# Finite strip width in the patch saddle point

Model a Ti/Ni striped rectifier on n-type 4H-SiC as one long Ti strip of width $L_0$ in a Ni plane. The barrier, in volts above the metal Fermi level, is assumed to be $\phi_0$ under Ni and $\phi_0-\Delta$ under Ti. Let $z$ point into the semiconductor. With band bending $V_{bb}$ under Ni, permittivity $\varepsilon$ and doping $N$, the depletion width is $W=\sqrt{2\eta V_{bb}}$, where $\eta=\varepsilon/(qN)$.

Take $z\ll W$, so the band is linear, and let the strip's potential obey Laplace's equation in a half-space. The strip then lowers the barrier by $\Delta/\pi$ times the angle it subtends. On its centre line

$$\phi(z)=\phi_0-\frac{2V_{bb}z}{W}-\frac{2\Delta}{\pi}\arctan\frac{L_0}{2z}.$$

At fixed $z$ that angle is largest on the centre line, so a maximum along $z$ is a saddle.

## Where the assumption enters

The line-dipole limit assumes $L_0\ll 2z$ and replaces the arctangent by $L_0/(2z)$.

**Predict:** where is the maximum now?

Setting $d\phi/dz=0$ gives $z=\Omega W$, and hence

$$\phi_{\rm eff}=\phi_0-4\Omega V_{bb}=\phi_0-\omega\left(\frac{V_{bb}}{\eta}\right)^{1/4},$$

$$\Omega=\sqrt{\frac{L_0\Delta}{2\pi WV_{bb}}},\qquad \omega=2\sqrt{\frac{\sqrt2\,L_0\Delta}{\pi}}.$$

## Drop it

**Predict:** does a finite width move the saddle towards the metal or away from it?

Keep the arctangent. The condition $d\phi/dz=0$ becomes $z^2+L_0^2/4=\Omega^2W^2$, so the saddle moves towards the metal:

$$z_s=\Omega W\sqrt{1-s^2},\qquad s=\frac{L_0}{2\Omega W}.$$

It exists for $s<1$, which is the pinch-off condition $\Delta/V_{bb}>\pi L_0/(2W)$. The line dipole has a saddle for every $\Delta>0$, so it loses this condition.

Since $2\Delta/\pi=2\Omega V_{bb}/s$, inserting $z_s$ gives

$$\phi_0-\phi_{\rm eff}=2\Omega V_{bb}\left[\sqrt{1-s^2}+\frac{\arcsin s}{s}\right].$$

**Predict:** what is the first power of $s$ in the correction?

The bracket expands as $2-s^2/3+\dots$, so the effective barrier rises by

$$\delta\phi=\frac{2}{3}\,\Omega s^2V_{bb}=\frac{V_{bb}L_0^2}{6\Omega W^2}.$$

As a fraction of $4\Omega V_{bb}$ this is $s^2/6$.

## The ideality factor

Let the current vary as $\exp[q(V-\phi_{\rm eff})/k_BT]$, with forward bias $V$ reducing $V_{bb}$ one for one. Then $1/n=1-d\phi_{\rm eff}/dV$. Because $\phi$ is stationary at $z_s$, only the explicit factor $V_{bb}/W\propto V_{bb}^{1/2}$ contributes, and $d\phi_{\rm eff}/dV=z_s/W$. To first order in $\Omega$,

$$n-1\approx\Omega\sqrt{1-s^2}\approx\Omega\left(1-\frac{s^2}{2}\right).$$

The fractional correction is three times that of the barrier lowering.

## How large is it?

Assume $L_0$ = 30 nm, $\Delta$ = 0.4 V, $V_{bb}$ = 1 V, $N$ = 10¹⁶ cm⁻³ and relative permittivity 10. Then $W$ = 332 nm, $\Omega$ = 0.0758 and $s$ = 0.595: the strip is pinched off.

| Quantity | Line dipole | With first correction |
|---|---|---|
| $\phi_0-\phi_{\rm eff}$ (mV) | 303 | 285 |
| $n-1$ | 0.0758 | 0.0624 |

The barrier correction is 17.9 mV, or 5.9 % of the lowering. At 300 K it multiplies the saddle's Boltzmann factor by 0.50. The band curvature dropped at the start, $V_{bb}z^2/W^2$, is 5.7 mV at $z=\Omega W$, smaller than this correction.

The barrier lowering $\phi_0-\phi_{\rm eff}$ is plotted against the strip width $L_0$ up to the pinch-off limit $s=1$ near 84.7 nm, with $\Delta$ = 0.4 V, $V_{bb}$ = 1 V, $N$ = 10¹⁶ cm⁻³ and relative permittivity 10 held fixed. The line dipole overestimates the lowering more and more as the strip widens. The first correction is almost indistinguishable from the full result at the width in the table and departs from it visibly only towards the limit.

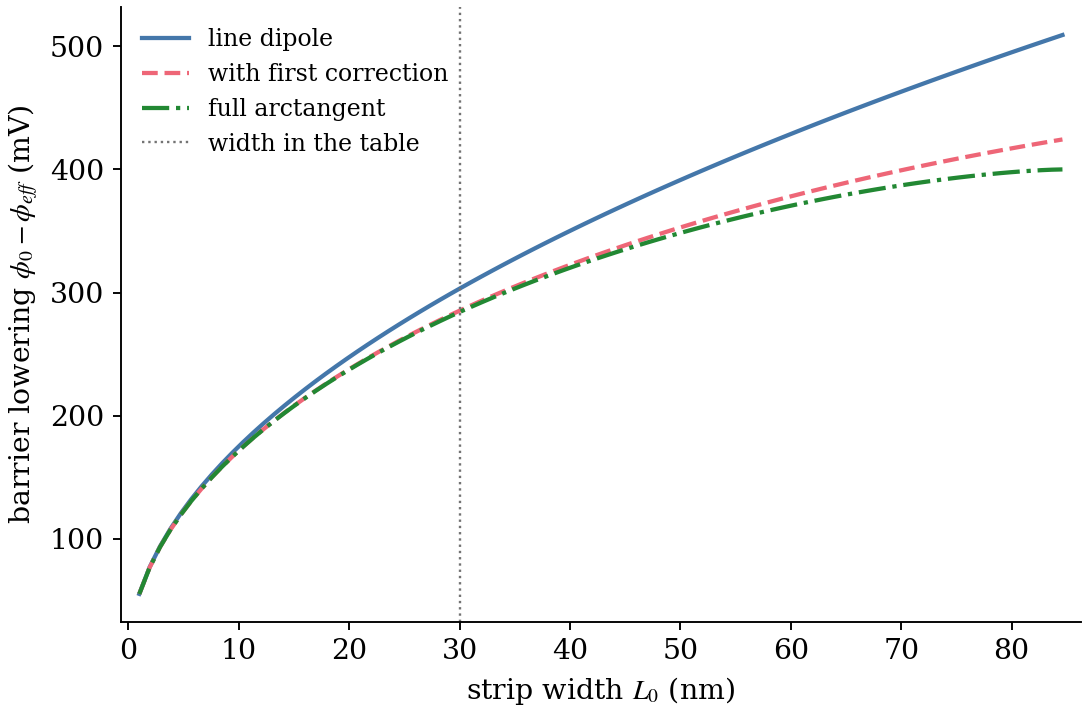

